QUESTION

Staggered lot/wafer/site sampling of junction depth: expected mean squares, and the standard error of the lot component?

I measure boron junction depth by secondary-ion mass spectrometry. Junction depth here means the depth at which the boron profile falls to a fixed background concentration. From each of a lots I take two wafers. Wafer 1 is profiled at two sites and wafer 2 at one site, each site once. Which wafer gets two sites is settled before any depth is known.

For lot i the three depths are

y_i1 = μ + L_i + W_i1 + E_i1 (wafer 1, first site)
y_i2 = μ + L_i + W_i1 + E_i2 (wafer 1, second site)
y_i3 = μ + L_i + W_i2 + E_i3 (wafer 2)

All the L, W and E are independent normal variables with mean zero and variances σL², σW² and σE². The site term E includes the measurement error.

My plan has a = 12 lots. For planning I use a model process with assumed standard deviations σL = 1 nm, σW = 3 nm and σE = 1 nm.

What are the expected mean squares for lots, wafers and sites? What is the standard error of the estimate of σL² obtained by equating the mean squares to their expectations? And how many lots bring that standard error down to 2 nm²?

ANSWER

Notation

Three combinations of the depths in a lot carry the whole analysis:

m_i = (y_i1 + y_i2 + y_i3)/3, the lot mean
d_i = (y_i1 + y_i2)/2 − y_i3, the difference between the wafer means
g_i = y_i1 − y_i2, the difference between the sites on wafer 1

With m̄ the average of the m_i, the mean squares are

MS_lot = 3 Σ(m_i − m̄)²/(a − 1)
MS_wafer = (2/3) Σd_i²/a
MS_site = (1/2) Σg_i²/a

Their expectations are called A, B and C, in that order. "Standard error" means the square root of the estimator's variance, evaluated at the assumed components.

WRONG ATTEMPT: its standard error and its number of lots are false

Line 1. The expected mean squares are

A = σE² + (5/3)σW² + 3σL²
B = σE² + (4/3)σW²
C = σE²

with a − 1, a and a degrees of freedom.

Line 2. Solving for the lot component gives the estimator

s = MS_lot/3 − (5/12)MS_wafer + MS_site/12.

Line 3. The weights of m_i are (1/3, 1/3, 1/3) and those of d_i are (1/2, 1/2, −1). Their scalar product is zero. Hence m_i and d_i are independent, and MS_lot and MS_wafer are exactly independent chi-square variables, apart from constant factors. The same holds for MS_site.

Line 4. A mean square with expectation M and f degrees of freedom has variance 2M²/f. Adding the three contributions gives

V₀ = 2A²/[9(a − 1)] + 25B²/(72a) + C²/(72a).

Line 5. For the planned 12 lots the standard error is √V₀ = 3.49 nm², and a standard error of 2 nm² takes 36 lots.

(End of the wrong attempt.)

The symptom

Each wafer mean can be rebuilt from m_i and d_i:

wafer 1: (y_i1 + y_i2)/2 = m_i + d_i/3
wafer 2: y_i3 = m_i − 2d_i/3

The model fixes the variances of these two quantities at σL² + σW² + σE²/2 and σL² + σW² + σE². The wafer part is σW² in both.

Now use the independence claimed in line 3. The separate variances are

Var(m_i) = σL² + (5/9)σW² + σE²/3
Var(d_i) = 2σW² + (3/2)σE²

If m_i and d_i were independent, the rebuilt wafer means would have the variances

wafer 1: Var(m_i) + Var(d_i)/9 = σL² + (7/9)σW² + σE²/2
wafer 2: Var(m_i) + (4/9)Var(d_i) = σL² + (13/9)σW² + σE²

The lot and site parts agree with the model. The wafer parts do not: two wafers drawn from one population have acquired different wafer variances, one too small and one too large. A covariance between m_i and d_i is missing.

The faulty line

It is line 3. Orthogonal weights make two combinations uncorrelated when all the readings are uncorrelated and have equal variance. That covers the site terms. It does not cover the wafer terms, because y_i1 and y_i2 share the same W_i1.

Collect the weights by wafer instead of by reading. The lot mean contains (2/3)W_i1 + (1/3)W_i2, and the wafer difference contains W_i1 − W_i2. The scalar product of these weights is 2/3 − 1/3 = 1/3, so

Cov(m_i, d_i) = σW²/3.

This repairs the symptom. For wafer 1 the missing term is 2 · (1/3) · σW²/3 = (2/9)σW², which raises 7/9 to 1. For wafer 2 it is −2 · (2/3) · σW²/3 = −(4/9)σW², which lowers 13/9 to 1.

The mended derivation

Step 1: sums of squares. For any three readings,

y_i1² + y_i2² + y_i3² = 3m_i² + (2/3)d_i² + g_i²/2.

Every lot has three readings, so m̄ is also the grand mean. Subtracting it from all readings leaves d_i and g_i unchanged and turns m_i into m_i − m̄. Summation over lots therefore splits the total sum of squares about the grand mean into the lot, wafer and site parts. Their degrees of freedom are a − 1, a and a, which add up to 3a − 1.

Step 2: expected mean squares. The a lot means are independent with a common variance, so Σ(m_i − m̄)² has expectation (a − 1)Var(m_i). The differences d_i and g_i have mean zero, so the expectations of their squares are their variances, with Var(g_i) = 2σE². Therefore

E[MS_lot] = 3Var(m_i) = σE² + (5/3)σW² + 3σL²
E[MS_wafer] = (2/3)Var(d_i) = σE² + (4/3)σW²
E[MS_site] = (1/2)Var(g_i) = σE²

Line 1 stands. These expectations need no independence between mean squares. The estimator s in line 2 also stands: in its expectation the coefficient of σE² is 1/3 − 5/12 + 1/12 = 0, that of σW² is 5/9 − 5/9 = 0, and that of σL² is 1.

Step 3: what remains of the chi-square claim. The m_i are independent normal variables with equal variance, and so are the d_i and the g_i, each set taken by itself. Hence (a − 1)MS_lot/A, a·MS_wafer/B and a·MS_site/C each follow a chi-square distribution exactly, with a − 1, a and a degrees of freedom. The three variances used in line 4 are correct.

The site difference g_i contains no lot or wafer term, and its site terms are uncorrelated with those in m_i and d_i. Joint normality turns these zero covariances into independence, so MS_site is independent of the other two mean squares. The pair MS_lot and MS_wafer is left.

Step 4: the missing covariance. Two jointly normal variables x and z with mean zero satisfy

Cov(x², z²) = 2[Cov(x, z)]².

Take x = m_i − m̄ and z = d_j, and write c = σW²/3. Different lots are independent, so Cov(x, z) equals c(1 − 1/a) for i = j and −c/a for i ≠ j. There are a pairs of the first kind and a(a − 1) of the second. The sum over all pairs is

Cov(Σ(m_i − m̄)², Σd_j²) = 2c²[a(1 − 1/a)² + a(a − 1)/a²] = 2c²(a − 1).

The factors 3/(a − 1) and 2/(3a) in the mean squares then give

Cov(MS_lot, MS_wafer) = 4c²/a = 4σW⁴/(9a).

This is positive whenever σW² > 0, so the two mean squares are then dependent. For σW² = 0 the covariance c vanishes and they are independent.

Step 5: the correct variance. In s the two mean squares have the weights 1/3 and −5/12. Their covariance contributes

2 · (1/3) · (−5/12) · 4σW⁴/(9a) = −10σW⁴/(81a).

The mended result is

V = 2A²/[9(a − 1)] + 25B²/(72a) + C²/(72a) − 10σW⁴/(81a).

The sign has a direct reading. A chance rise in MS_wafer tends to come with a rise in MS_lot, and the estimator subtracts one from the other, so part of the fluctuation cancels. The wrong attempt misses this cancellation and overstates the standard error.

The size of the error for your junction depths

With the assumed components the expected mean squares are

lots: A = 19 nm²
wafers: B = 13 nm²
sites: C = 1 nm²

For 12 lots the two calculations give

wrong standard error: √V₀ = 3.49 nm²
correct standard error: √V = 3.37 nm²

The slip overstates the standard error by 3.6 percent. The correlation coefficient between MS_lot and MS_wafer is 0.070.

For the number of lots, note that 25B²/72 is at least 50σW⁴/81, which exceeds the subtracted 10σW⁴/81. Every part of V thus falls as a grows, and the smallest sufficient a follows from setting V equal to the square of the target. For a standard error of 2 nm²:

wrong formula: 36 lots
correct formula: 33 lots

The slip costs 3 extra lots in this model process.

The plot below shows both standard errors against the number of lots a, with σL = 1 nm, σW = 3 nm and σE = 1 nm held fixed. The correct curve lies below the wrong one throughout and therefore reaches the target of 2 nm² with fewer lots.

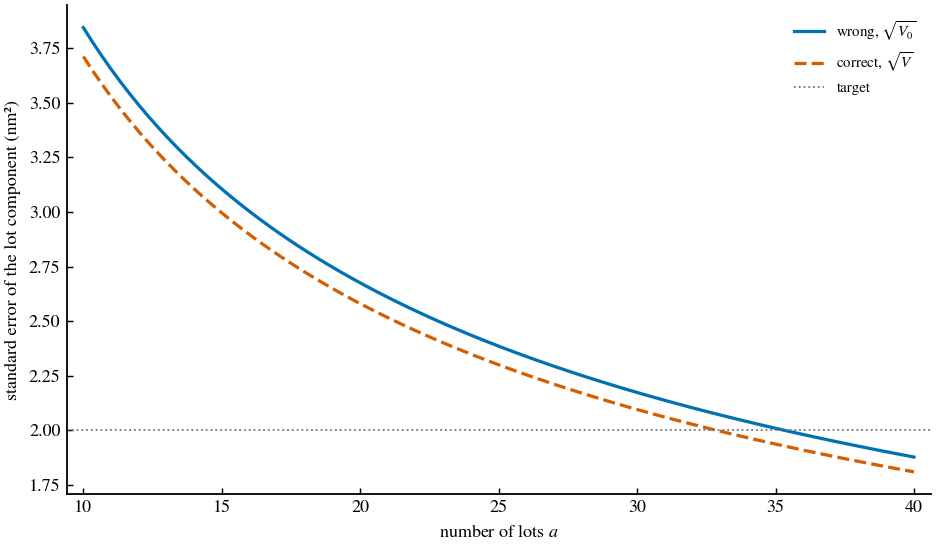

The error can also be bounded without the assumed values. At fixed σW², V₀ grows with σL² and with σE², while the subtracted term stays the same. The subtracted share of V₀ is therefore largest at σL² = σE² = 0, where A = (5/3)σW², B = (4/3)σW² and C = 0. There

V₀ = (50/81)σW⁴[1/(a − 1) + 1/a]

and the share is

(a − 1)/[5(2a − 1)] < 1/10.

So for any a ≥ 2 and any components with σW² > 0, the correct variance lies between (9/10)V₀ and V₀. This holds under the stated model: independent normal effects, and the same two-plus-one site pattern in every lot.